# Foot taper of a milled wall: dropping the cosine law of the floor

## Premises

A long straight wall rises from a flat floor. The taper $d$ is measured from the vertical and is positive when the wall leans away from the floor. Write $u=\sin d$. Angles in formulas are in radians.

1. Ions arrive vertically with uniform flux $J$ and are not reflected. They meet the wall at $\pi/2-d$ from its normal, so the ion flux per wall area is $Ju$.
2. Floor, wall and deposit are one effective species. The floor yield is $Y_0$ and the wall yield is $Y_w=Y_0\,g(u)$, with $g(1)=1$. The product $u\,g(u)$ starts from zero and has positive slope for $0<u<1$.
3. Sputtered atoms fly without collisions. Those from the floor stick to the wall with probability $s$, where $0<s\le1$, whatever their direction. Atoms that leave the wall do not return, and no second wall contributes.
4. The floor emits uniformly and symmetrically about its normal.
5. The emission follows the cosine law.

Premise 5 is dropped below; premises 1 to 4 are kept.

## Where the cosine law enters

Let $p(\theta)$ be the fraction of floor atoms emitted per unit solid angle at polar angle $\theta$. The floor radiance (atoms per time, solid angle and projected area) is $JY_0\,p/\cos\theta$. It is conserved along collisionless paths.

Put $z$ upward, the floor at $x>0$ and the foot along $y$. The wall normal is $\mathbf n=(\cos d,0,\sin d)$. Write a flight direction as

$$\boldsymbol\Omega=(-\cos\psi\cos\varphi,\ \sin\psi,\ \cos\psi\sin\varphi),$$

with $\varphi$ the elevation in the cross-section and $\psi$ the angle out of it. Then

$$\cos\theta=\cos\psi\sin\varphi,\qquad -\mathbf n\cdot\boldsymbol\Omega=\cos\psi\cos(\varphi+d),\qquad \mathrm d\Omega=\cos\psi\,\mathrm d\psi\,\mathrm d\varphi .$$

"At the foot" means the limit in which the height of the wall element, divided by the floor width, tends to zero. Rays from the floor then fill the range from $\varphi=0$ (distant floor) to $\varphi=\pi/2-d$ (along the wall). The arriving flux is $JY_0F$, with

$$F=\int_0^{\pi/2-d}\mathrm d\varphi\,\cos(\varphi+d)\int_{-\pi/2}^{\pi/2}\mathrm d\psi\,\cos^2\psi\;\frac{p(\theta)}{\cos\theta}. \tag{1}$$

The wall neither grows nor recedes when milling, $JuY_w$, equals redeposition, $sJY_0F$:

$$u\,g(u)=s\,F(u). \tag{2}$$

Premise 5 enters through the last factor of (1). For $p=\cos\theta/\pi$ that factor is the constant $1/\pi$, and $F=(1-u)/2$. Equation (2) then gives the reference taper $d_0$:

$$u_0=\sin d_0=\frac{sY_0}{2Y_w+sY_0}. \tag{3}$$

This is a self-consistency condition, because $Y_w$ is taken at the incidence $\pi/2-d_0$.

## Emission beyond the cosine law

The weight $\cos\theta\sin\theta\,\mathrm d\theta$ is proportional to $\mathrm d(\cos2\theta)$. The Legendre polynomials $P_l(\cos2\theta)$ are therefore orthogonal over the hemisphere with the cosine law as weight. Expand in them:

$$p(\theta)=\frac{\cos\theta}{\pi}\left[1+a\cos2\theta+b\,P_2(\cos2\theta)+\dots\right]. \tag{4}$$

Each added term integrates to zero, so it redistributes atoms at fixed $Y_0$. The first coefficient is a moment of the emission, $a=3\langle\cos2\theta\rangle$.

Keep $a$ and set the higher coefficients to zero. Then $p\ge0$ requires $|a|\le1$. A negative $a$ moves emission from $\theta<\pi/4$ to $\theta>\pi/4$.

The bracket in (4) becomes $1-a+2a\cos^2\psi\sin^2\varphi$. The integrals of $\cos^2\psi$ and $\cos^4\psi$ are $\pi/2$ and $3\pi/8$, so

$$F=\int_0^{\pi/2-d}\left[\frac{1-a}{2}+\frac{3a}{4}\sin^2\varphi\right]\cos(\varphi+d)\,\mathrm d\varphi .$$

Over this range $\cos(\varphi+d)$ integrates to $1-u$, and $\sin^2\varphi\cos(\varphi+d)$ to $(1-u)^2/3$. Hence

$$F=\frac{1-u}{2}-\frac a4\,(1-u^2)=\frac{1-u}{2}\left[1-\frac a2(1+u)\right]. \tag{5}$$

For $u<1$ the slope $\partial F/\partial u=-(1-au)/2$ is negative, and $F$ vanishes at $u=1$. The left side of (2) rises from zero, so (2) has one root. Lowering $a$ raises $F$ and moves that root to larger $u$: more oblique emission gives a more tapered wall.

## First correction to the taper

Define the logarithmic slope of the yield, $m=\mathrm d\ln g/\mathrm d\ln u$, taken at $u_0$ unless stated otherwise. Put $u=u_0+\delta u$ and $g_0=g(u_0)$ in (2) and (5). To first order in $a$,

$$\left[g_0(1+m)+\frac s2\right]\delta u=-\frac{sa}{4}\,(1-u_0^2).$$

Eliminate $s$ with the reference balance $s/2=u_0g_0/(1-u_0)$:

$$\delta u=-\frac{a\,u_0(1-u_0^2)}{2D},\qquad D=1+m(1-u_0).$$

Premise 2 gives $m>-1$, so $D>u_0>0$. With $\delta d=\delta u/\cos d_0$,

$$\boxed{\;\delta d=-\frac{a\,\sin2d_0}{4\,[1+m(1-\sin d_0)]}\;} \tag{6}$$

The factor $D$ carries the self-consistency. For $m>0$ a more tapered wall has a higher yield, so less extra taper is needed to remove the extra deposit. For $m\ge0$ the first-order shift obeys $|\delta d|\le|a|/4$.

For a yield independent of angle, $g=1$, equation (2) is the quadratic $sa\,u^2-2(2+s)u+s(2-a)=0$. Its root between 0 and 1 is

$$u=\frac{s(2-a)}{2+s+\sqrt{(2+s)^2-s^2a(2-a)}}. \tag{7}$$

Expanding (7) in $a$ returns (6) with $m=0$.

**Weight of the next term.** Use $P_2(\cos2\theta)=6\cos^4\theta-6\cos^2\theta+1$ in (1). The two new integrals are $5\pi/16$ for $\cos^6\psi$ and $(1-u)^3(3+u)/15$ for $\sin^4\varphi\cos(\varphi+d)$. The term adds $b(1-u^4)/8$ to $F$. To first order, (6) then holds with $a$ replaced by $a-b(1+u_0^2)/2$.

## Size for a model PZT capacitor

Model a lead zirconate titanate (PZT) capacitor, milled by 500 eV Ar⁺, as a stack of the single species of premise 2. Both $J$ and the magnitude of $Y_0$ have cancelled from (2), so the ion energy acts through $g$, $s$ and $p$. These are assumed as follows, and the results are the model's.

- **Emission:** an assumed $a=-0.5$, with $b=0$. The maximum of $p$ lies at $\cos^2\theta=(a-1)/(6a)$, that is at 45°.
- **Sticking:** an assumed $s=1$, or $s=0.5$ for comparison.
- **Yield:** either flat, $g=1$, or peaked, $g=u^{-k}\exp[k\,u_m(1-1/u)]$, with assumed $k=2$ and $u_m=0.5$.

The peaked law has its maximum, $g=1.47$, at an incidence of 60°. Its logarithmic slope is $m=k(u_m/u-1)$. With the assumed values $1+m=1/u-1$, which is positive for $u<1$, as premise 2 requires.

In the table, $d_0$ solves (3). The last column comes from solving (2) with (5) without linearising.

| Yield | $s$ | $d_0$ (°) | $m$ | $\delta d$ from (6) (°) | $d-d_0$ from the root (°) |
|---|---|---|---|---|---|
| flat | 1 | 19.5 | 0 | 4.50 | 4.30 |
| flat | 0.5 | 11.5 | 0 | 2.81 | 2.76 |
| peaked | 1 | 18.0 | 1.24 | 2.27 | 2.26 |
| peaked | 0.5 | 14.2 | 2.07 | 1.33 | 1.29 |

Across the four cases, the largest relative difference between (6) and the shift from the root is 4.6 %.

The taper falls almost linearly as $a$ rises, and the peaked yield roughly halves the shift found with the flat one, mainly through the factor $D$. The plot compares (6) with the shift from the root of (2) over the whole allowed range $|a|\le1$, at $s=1$ and $b=0$, with $k=2$ and $u_m=0.5$ for the peaked law. The first-order result stays close to the root throughout, and departs most for the flat yield near the ends of the range.

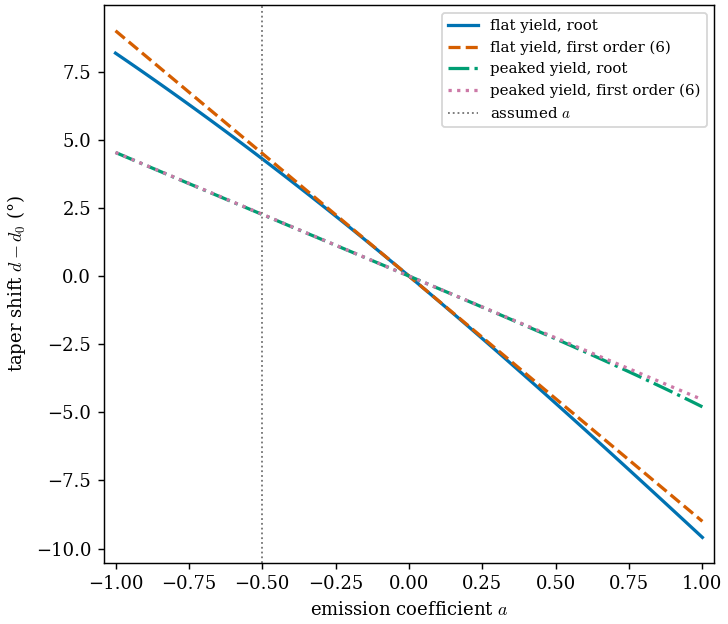

Take the peaked yield with $s=1$ for the following consequences.

**Taper.** The first correction is 2.27°, or 13 % of $d_0$. Here $D=1.86$; freezing $Y_w$ at its reference value would raise the first-order shift to 4.21°. A nonzero $b$ would count with 0.55 times the weight of $a$, and with the opposite sign.

**Footprint.** If the floor is a half-plane, (5) holds at every height, and a wall of height $H$ is in balance at a single taper. Its horizontal extent is $L=H\tan d$, and (6) gives

$$\frac{\delta L}{L_0}=-\frac{a}{2D},\qquad L_0=H\tan d_0 .$$

For an assumed stack height of 200 nm, $L_0$ is 65.0 nm. The correction adds 8.8 nm on each side of the capacitor.

**Apparent sticking.** Suppose the true taper of the model is read with the cosine formula (3), which gives $s_{\rm app}=2u\,g(u)/(1-u)$. By (2) and (5),

$$s_{\rm app}=s\left[1-\frac a2(1+u)\right].$$

At the root, $d$ is 20.3° and $s_{\rm app}=1.34$. This exceeds 1, so with the same yield law no sticking probability reproduces this taper under cosine emission.